# Mean film stress in a free bilayer when the deflection is not small

## Question

A film (thickness $h_f$, biaxial modulus $M_f$) covers one face of a free circular substrate (thickness $h_s$, biaxial modulus $M_s$, radius $a$). Held flat on a rigid substrate, the film would carry the equibiaxial stress $M_f e$, with $e>0$ for tension. Linear plate theory gives, with $h=h_f/h_s$ and $m=M_f/M_s$,

$$\frac{\bar\sigma}{M_f e}=\frac{1+mh^3}{\Delta},\qquad \Delta=1+4hm+6h^2m+4h^3m+h^4m^2 .$$

(a) Show where the assumption of small deflection enters. (b) Derive the first correction when it is dropped. (c) Evaluate it for a model silicon nitride film of 200 nm on a model glass sheet of 20 µm and radius 1.5 mm.

**Premises.** Both layers are isotropic, linear elastic and perfectly bonded, with the same Poisson ratio $\nu$. The shape is axisymmetric, the edge is free, and $w'^2\ll1$. A prime is $d/dr$. The stress $\bar\sigma$ is the mean of $(\sigma_r+\sigma_\theta)/2$ over the film's thickness and area.

## Solution

### (a) Where the assumption enters

Measure $z$ from the neutral plane, positive towards the film, and let $w$ be the deflection along $+z$. The stretching stiffness $A$, the distance $d$ from the neutral plane to the film's mid-plane, and the bending stiffness $B$ are

$$A=M_sh_s(1+hm),\qquad d=\frac{h_s(1+h)}{2(1+hm)},\qquad B=\frac{M_sh_s^3\,\Delta}{12(1+hm)} .$$

The strains of the neutral plane are

$$\varepsilon_r=u'+\tfrac12 w'^2,\qquad \varepsilon_\theta=u/r .$$

**Small deflection means dropping $\tfrac12w'^2$.** The strains then fit together with zero membrane force everywhere. The neutral plane contracts uniformly by $\varepsilon^*=M_fh_fe/A=hm\,e/(1+hm)$, and zero moment gives the uniform curvature

$$\kappa_0=\frac{M_fh_fe\,d}{B}=\frac{6hm(1+h)\,e}{h_s\Delta}.$$

Hence $\bar\sigma=M_f(e-\varepsilon^*-d\kappa_0)$, which is the stated fraction. To first order in $h$ it is $1-4hm$: stretching contributes $hm$ and bending $3hm$.

### (b) The first correction

**Step 1: the mean contraction is unchanged.** In-plane equilibrium is $(rN_r)'=N_\theta$, so

$$\int_0^a(N_r+N_\theta)\,r\,dr=\big[r^2N_r\big]_0^a=0$$

at a free edge. The area mean of $(\varepsilon_r+\varepsilon_\theta)/2$ therefore stays at $-\varepsilon^*$. The area mean of the curvature $(w''+w'/r)/2$ is $w'(a)/a$, so

$$\bar\sigma=M_f\left[e-\varepsilon^*-d\,\frac{w'(a)}{a}\right].$$

What remains is to find the edge slope.

**Step 2: membrane force.** Eliminating $u$ gives $\varepsilon_r-(r\varepsilon_\theta)'=\tfrac12w'^2$. The elastic law is $\varepsilon_r=-\varepsilon^*+(N_r-\nu N_\theta)/[(1-\nu)A]$, and likewise for $\varepsilon_\theta$ with the indices exchanged. With $\psi=rN_r$ and $N_\theta=\psi'$,

$$r\psi''+\psi'-\frac{\psi}{r}=-\frac{(1-\nu)A}{2}\,w'^2 .$$

Insert the linear slope $w'=\kappa_0r$. The solution that is regular at the centre and has $N_r(a)=0$ is

$$N_r=\frac{(1-\nu)A\kappa_0^2}{16}\,(a^2-r^2).$$

**Step 3: change of slope.** The moment per length, $\int\sigma_r z\,dz$, is

$$M_r=M_fh_fe\,d-\frac{B}{1+\nu}\left(w''+\nu\frac{w'}{r}\right).$$

Moment equilibrium $(rM_r)'-M_\theta=rQ$ and transverse equilibrium $Q+N_rw'=0$ give

$$\frac{B}{1+\nu}\left[\frac{(rw')'}{r}\right]'=N_rw' .$$

Write $w'=\kappa_0r+\varphi$, with $\varphi$ of order $\kappa_0^3$. The condition $M_r(a)=0$ becomes $\varphi'(a)+\nu\varphi(a)/a=0$. Two integrations, with $\varphi$ regular at the centre, yield

$$\varphi=\frac{(1-\nu^2)A\kappa_0^3}{16B}\left[\frac{a^2r^3}{8}-\frac{r^5}{24}-\frac{(2+\nu)\,a^4r}{12(1+\nu)}\right].$$

At the edge the bracket equals $-a^5/[12(1+\nu)]$. Thus

$$\frac{w'(a)}{a}=\kappa_0(1-\delta),\qquad \delta=\frac{(1-\nu)A\kappa_0^2a^4}{192B}=\frac{(1-\nu)(1+hm)^2}{16\,\Delta}\left(\frac{\kappa_0a^2}{h_s}\right)^2 ,$$

where terms of order $\kappa_0^5$ in the slope are dropped.

**Step 4: stress.** Substitution into the result of Step 1 gives

$$\boxed{\frac{\bar\sigma}{M_fe}=\frac{1+mh^3}{\Delta}+\frac{3hm(1+h)^2}{(1+hm)\Delta}\,\delta}$$

The correction is positive for $e>0$: membrane forces oppose the bending, so less film stress is relaxed. For small $h$ at fixed $e$, $m$ and $a/h_s$,

$$\delta\to\frac94(1-\nu)(hm\,e)^2\left(\frac{a}{h_s}\right)^4 .$$

The correction to the stress ratio is then $3hm\,\delta$, of third order in $h$. It is therefore added to the full fraction, not to its first-order form $1-4hm$.

**Check by energy.** The mismatch bends the plate like an edge moment $M_0=B\kappa_0$ per length. The first change of the minimum potential energy is the membrane energy of the unperturbed shape,

$$U_m=\frac{\pi(1-\nu)A\kappa_0^4a^6}{384}.$$

Since the derivative of the minimum potential energy with respect to $M_0$ is $-2\pi a\,w'(a)$, the slope changes by

$$\varphi(a)=-\frac{1}{2\pi aB}\frac{dU_m}{d\kappa_0}=-\frac{(1-\nu)A\kappa_0^3a^5}{192B},$$

in agreement with Step 3.

### (c) Size in the model system

The assumed parameters are $M_f=$ 300 GPa, $M_s=$ 90 GPa, $\nu=$ 0.25 and $e=$ 0.100 %. The numbers below belong to this model.

| Quantity | Value |
|---|---|
| $hm$ | 0.0333 |
| Linear curvature $\kappa_0$ | 8.90 m⁻¹ |
| Linear edge deflection $\kappa_0a^2/2$ | 10.0 µm |
| Relative loss of mean curvature $\delta$ | 4.42 % |
| Stress on a rigid flat substrate $M_fe$ | 300 MPa |
| Mean stress, linear theory | 264.2 MPa |
| Correction to the mean stress | +1.15 MPa |
| Mean stress, corrected | 265.4 MPa |

The correction is 0.436 % of the linear mean stress and 3.22 % of the relaxation that linear theory predicts.

At fixed thicknesses and mismatch, $\delta$ grows as $a^4$. The first-order expression for $\delta$ reaches 10 % at a radius of 1.84 mm.

The mean film stress with the first correction is compared with that of linear theory as the radius $a$ varies, for $h_f=$ 200 nm, $h_s=$ 20 µm and the assumed moduli, Poisson ratio and mismatch of the model. The linear value does not depend on $a$, while the corrected stress rises above it by an amount that grows as $a^4$.

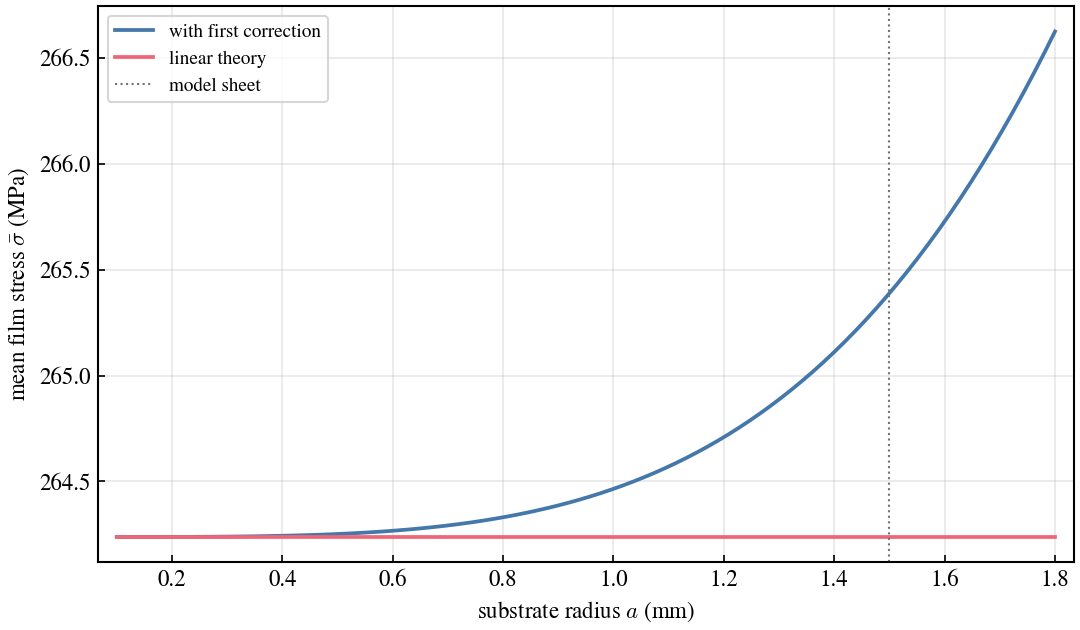

**Answer.** Dropping the small-deflection assumption raises the mean film stress of this model sheet by 1.15 MPa to first order.